\section*{Temperature variation across a thinned silicon layer}

Substrate removal for backside power delivery leaves a layer $0<z<t$, taken as laterally infinite with constant isotropic conductivity $k$. A power $P$ enters the face $z=0$ as a uniform flux $q=P/(\pi a^2)$ over a disc of radius $a$; the rest of that face is adiabatic. The steady rise $T(r,z)$ above the sink obeys Laplace's equation, and a bond of area resistance $R$ imposes $-k\,\partial_zT=T/R$ at $z=t$. We define $L=\sqrt{ktR}$, take $t\ll a\ll L$, and examine the assumption that $T$ is uniform across the thickness.

\subsection*{Where the assumption enters}

Integrating Laplace's equation over $z$ gives, for the thickness average $\bar T$,
\begin{equation}
kt\,\nabla_r^2\bar T-\frac{T(r,t)}{R}=-q\,\Theta(a-r),
\label{eq:mean}
\end{equation}
with $\Theta$ the unit step. The assumption replaces both face temperatures by $\bar T$. The solution is then $qR$ plus a multiple of the modified Bessel function $I_0(r/L)$ inside the disc, and a multiple of $K_0(r/L)$ outside. Matching value and slope at $r=a$ gives the central rise
\begin{equation}
T_{\rm thin}=qR\,g(a/L),\qquad g(x)=1-xK_1(x).
\label{eq:thin}
\end{equation}
For $a\ll L$ this becomes
\begin{equation}
T_{\log}=\frac{PB}{2\pi kt},\qquad B=\ln\frac{2L}{a}-\gamma+\frac12,
\label{eq:log}
\end{equation}
where $\gamma$ is Euler's constant. On a half-space, adding the point-source rises $q\,dA/(2\pi kr)$ gives $T_\infty=P/(\pi ka)$, so the thinning penalty is $T_{\log}/T_\infty=aB/(2t)$.

\subsection*{The first correction}

Dropping the assumption, write $T=\sum_{n\ge0}\theta_n(r)\cos(u_nz/t)$. The bond condition fixes the roots $u_n$, and with them the squared norms $N_n$ of the cosines:
\begin{equation}
u_n\tan u_n=\beta\equiv\frac{t^2}{L^2},\qquad
N_n=\frac t2\left(1+\frac{\sin2u_n}{2u_n}\right).
\end{equation}
Projecting Laplace's equation on each cosine gives
\begin{equation}
kN_n\left(\nabla_r^2-\frac{u_n^2}{t^2}\right)\theta_n=-q\,\Theta(a-r).
\end{equation}
This has the form already solved for Eq.~\eqref{eq:mean}, so
\begin{equation}
T(0,0)=\sum_{n\ge0}\frac{qt^2}{kN_nu_n^2}\,g\!\left(\frac{u_na}{t}\right).
\label{eq:series}
\end{equation}
As $a\to\infty$ at fixed $q$, $g\to1$; hence the coefficients of $g$ sum to the one-dimensional rise $q(R+t/k)$.

For $\beta\ll1$, $u_0^2\simeq\beta(1-\beta/3)$ and $N_0\simeq t(1-\beta/3)$, so the lowest mode reproduces Eq.~\eqref{eq:thin} to relative order $\beta$. The higher modes have $u_n\simeq n\pi$ and $N_n\simeq t/2$, and their $g$ differs from unity by terms exponentially small in $\pi a/t$. They add
\begin{equation}
\Delta T=\frac{2qt}{\pi^2k}\sum_{n\ge1}\frac1{n^2}=\frac{qt}{3k},
\end{equation}
and therefore
\begin{equation}
T(0,0)\simeq\frac{P}{2\pi kt}\left[\ln\frac{2L}{a}-\gamma+\frac12+\frac23\frac{t^2}{a^2}\right].
\label{eq:corrected}
\end{equation}
Apart from the exponential terms, the bracket omits terms of order $Ba^2/L^2$ and $Bt^2/L^2$. The correction is positive and independent of $R$: it is the excess of the heated face over the mean in the parabolic profile $q(t-z)^2/(2kt)$, whose vertical flux falls linearly from $q$ to zero as heat is carried off sideways.

\subsection*{Size over a polymer bond}

Take $t=5\,\mu$m, $a=15\,\mu$m and $P=20$ mW. The model layer is assigned the bulk silicon conductivity, $k=130$ W/(m\,K) (compiled value, Ioffe Institute), and the polymer bond an assumed $R=20$ mm$^2$\,K/W. Then $L=114\,\mu$m and $B=2.64$.

Equation~\eqref{eq:log} gives 12.95 K, against $T_\infty=3.26$ K. The correction adds 0.36 K, a fraction $2t^2/(3a^2B)=2.8\,\%$, and raises the model's penalty from 3.97 to 4.08. Equation~\eqref{eq:corrected} thus gives 13.31 K, while the full series~\eqref{eq:series} gives 13.36 K. The remainder, 0.046 K, is less than a fifth of $\Delta T$; of it, 0.036 K comes from expanding Eq.~\eqref{eq:thin} in $a/L$.

The central rise $T(0,0)$ is plotted against the thickness $t$, with $a=15\,\mu$m, $P=20$ mW, and $k$ and $R$ as above. The uniform-temperature result $T_{\log}$ lies below the full series by a margin that grows with $t$, and eventually drops even below the half-space value $T_\infty=3.26$ K. Equation~\eqref{eq:corrected}, although derived for $t\ll a$, follows the series closely up to $t\approx a$ and overestimates the rise in thicker layers.

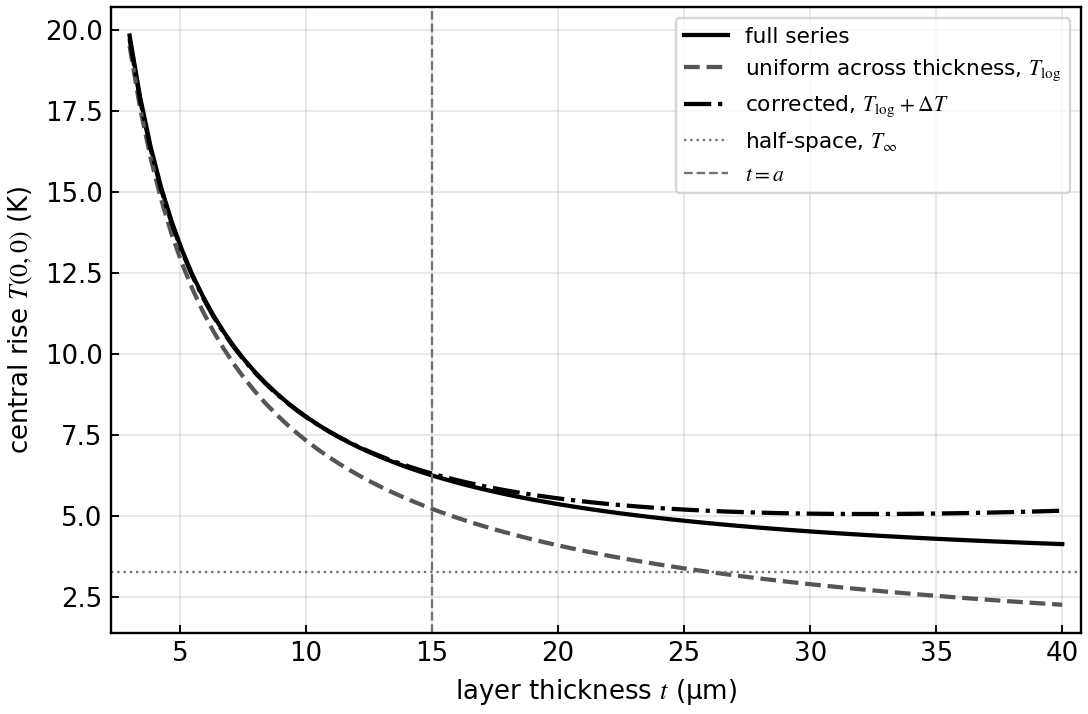

